# Four changes to a line that a void has cut

**Lecturer:** Take a model line of the Al(Cu) kind: a metal core with a TiN layer above and one below, bare side walls and an insulating surround. A void has just cut the core across its full section, as a slit of zero length. We change one thing at a time. Does the time to a given fractional resistance rise get longer or shorter, and by what factor?

1. The top TiN is thickened from 40 nm to 100 nm.
2. The line is made twice as wide.
3. The resistivity of the core is raised by a factor 1.25.
4. The top TiN has a crack at the slit.

**Student:** Before I guess, what is held fixed?

**Lecturer:** The temperature is uniform and constant, and so is the current density $j_m$ in the intact core. For changes 1 to 3 the source current is adjusted to keep $j_m$ the same. The void's upstream face stays put and its downstream face recedes at speed $v_d$. The displaced metal leaves the measured length $L$. In intact parts, each cross-section is an equipotential, with no contact resistance between layers.

**Student:** Then the void is a piece of line where TiN alone conducts.

**Lecturer:** Yes. Let $w$ be the width, $h$ the core height, $d_t$ and $d_b$ the top and bottom TiN thicknesses, and $\rho_m$ and $\rho_b$ the resistivities of core and TiN. Conductance times length is

$$g_m=\frac{wh}{\rho_m},\qquad g_t=\frac{wd_t}{\rho_b},\qquad g_b=\frac{wd_b}{\rho_b},\qquad G=g_m+g_t+g_b .$$

At time $t$ after spanning, the void length is $v_dt\le L$, so

$$R(t)=\frac{L-v_dt}{G}+\frac{v_dt}{g_t+g_b},\qquad \frac{dR}{dt}=v_d\left(\frac1{g_t+g_b}-\frac1G\right)=\frac{v_d\,g_m}{(g_t+g_b)\,G}.$$

Divide by the resistance at spanning, $R_0=L/G$. The factor $G$ cancels, and the time to a fractional rise $x=(R-R_0)/R_0$ is

$$t_x=\frac{xL}{v_d\,k},\qquad k=\frac{g_m}{g_t+g_b}=\frac{\rho_b\,h}{\rho_m(d_t+d_b)} .$$

**Student:** Give me a baseline.

**Lecturer:** Let $L=200$ µm, $w=500$ nm, $h=400$ nm, $d_t=40$ nm, $d_b=20$ nm and $x=0.1$. I assume $\rho_m=3.5 \times 10^{-8}$ Ω m, $\rho_b=2 \times 10^{-6}$ Ω m and $v_d=3 \times 10^{-4}$ nm/s. Then $k=381$, $R_0=34.9$ Ω, the slope is 0.0718 Ω/h, and $t_x=48.6$ h. The void is then 52.5 nm long. All these times belong to the model.

## Change 1: thicker top TiN

**Student:** I say almost nothing happens. The core carries nearly all the current.

**Lecturer:** In the intact part. Where does the added resistance sit?

**Student:** In the void, where there is no core. So the TiN thickness matters fully there. The total goes from 60 nm to 120 nm, which halves the resistance per length of the bypass. The time should double. But thicker TiN also lowers $R_0$, so surely the factor isn't quite 2?

**Lecturer:** Follow $G$. It stands in the denominator of the slope and in the denominator of $R_0$, so it drops out of their ratio. With $v_d$ held, $t_x$ is proportional to $d_t+d_b$, and the factor is 2.

The calculation gives a slope of 0.0358 Ω/h and a time of 97.2 h, against 48.6 h before.

## Change 2: double width

**Student:** A wider bypass has a lower resistance. Longer life again.

**Lecturer:** The absolute slope does fall. What does $R_0$ do?

**Student:** Every $g$ doubles, so the slope halves and $R_0$ halves. The fractional rise takes the same time.

**Lecturer:** The slope becomes 0.0359 Ω/h, $R_0$ becomes 17.5 Ω, and $t_x$ stays at 48.6 h. If the criterion were a fixed number of ohms instead of a fixed fraction, the time would double.

## Change 3: a more resistive core

**Student:** This one is easy. $k$ contains $1/\rho_m$, so the time grows by the factor 1.25.

**Lecturer:** At fixed $v_d$, yes. But we fixed $j_m$. What drives the atoms?

**Student:** The electric field in the core, $\rho_mj_m$, times an effective charge.

**Lecturer:** Write $Z^*>0$ for the magnitude of the effective charge number, $e$ for the elementary charge and $D$ for the atomic diffusivity averaged over the core section. Without a stress gradient, the Nernst–Einstein relation gives

$$v_d=\frac{D}{k_BT}\,Z^*e\,\rho_m j_m .$$

Hold $D$, $Z^*$, $T$ and $j_m$, and insert this:

$$t_x=\frac{xL\,k_BT\,(d_t+d_b)}{D\,Z^*e\,j_m\,\rho_b\,h}.$$

**Student:** $\rho_m$ is gone! The void grows faster, but each nanometre of it counts for less against a larger $R_0$.

**Lecturer:** And the two effects cancel. The speed rises to 3.75 × 10⁻⁴ nm/s while $k$ falls to 305. The time is 48.6 h, as before.

## Change 4: a crack in the top TiN

**Student:** The crack is far shorter than the void will become. The rest of the top layer still helps, so I expect a small effect.

**Lecturer:** Let the crack be insulating and of zero width. Trace a current that enters the top layer at one face of the void.

**Student:** It reaches the crack and stops. It can't drop to the bottom layer, because the void lies between them. So one crack disables the top layer along the whole void.

**Lecturer:** Whereas in the intact parts the top layer still conducts. Now predict.

**Student:** The bypass keeps 20 nm of TiN out of 60 nm, so the time falls to one third.

**Lecturer:** Check whether $G$ still leaves the same expression. The void now has resistance $1/g_b$ per length:

$$\frac1{R_0}\frac{dR}{dt}=\frac{v_d}{L}\left(\frac{G}{g_b}-1\right)=\frac{v_d}{L}\,\frac{g_m+g_t}{g_b}.$$

Hence, relative to the uncracked line,

$$\frac{t_x^{\rm crack}}{t_x}=\frac{g_b}{g_t+g_b}\cdot\frac{g_m}{g_m+g_t}.$$

**Student:** The first factor is my third. The second is below 1, because advancing the void now removes the top layer's conduction as well as the core's.

**Lecturer:** So the time falls to less than a third. The ratio is 0.3328, and the time is 16.2 h.

Does thickening the top TiN still help once it has a crack at the slit? The plot shows $t_x$ against $d_t$ with and without the crack, for $d_b=20$ nm, $x=0.1$ and the other baseline values, including $v_d$, held fixed. Without the crack the time climbs in a straight line, while with it the time stays almost where it would be with no top layer at all.

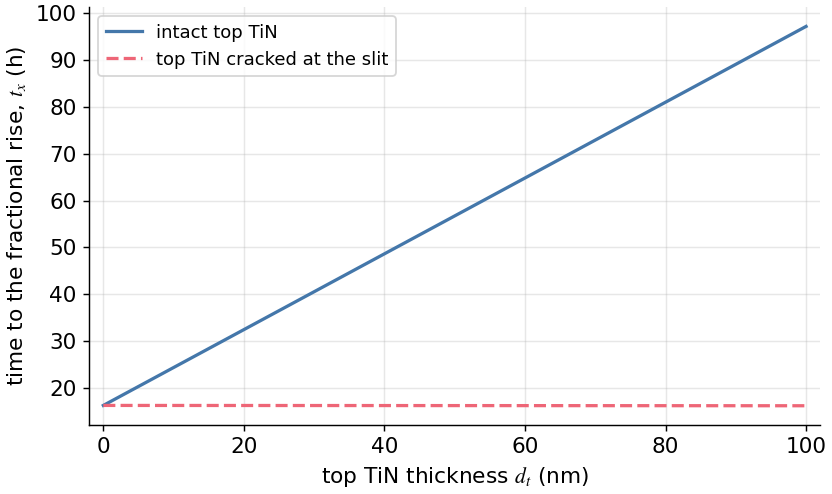

## The answers together

| Change | Predicted effect on $t_x$ | $t_x$ (h) | Ratio to baseline |
|---|---|---:|---:|
| Thicker top TiN | doubles | 97.2 | 2.000 |
| Double width | none | 48.6 | 1.000 |
| More resistive core, fixed $j_m$ | none | 48.6 | 1.000 |
| Crack in top TiN | below one third | 16.2 | 0.3328 |

**Student:** So I should ask three things: what bridges the void, what happens to $R_0$, and whether $v_d$ moves too.

**Lecturer:** Those three fix both the sign and the size: $t_x$ is $xR_0$ divided by the slope, and the slope is $v_d$ times the resistance per length gained when intact line becomes void.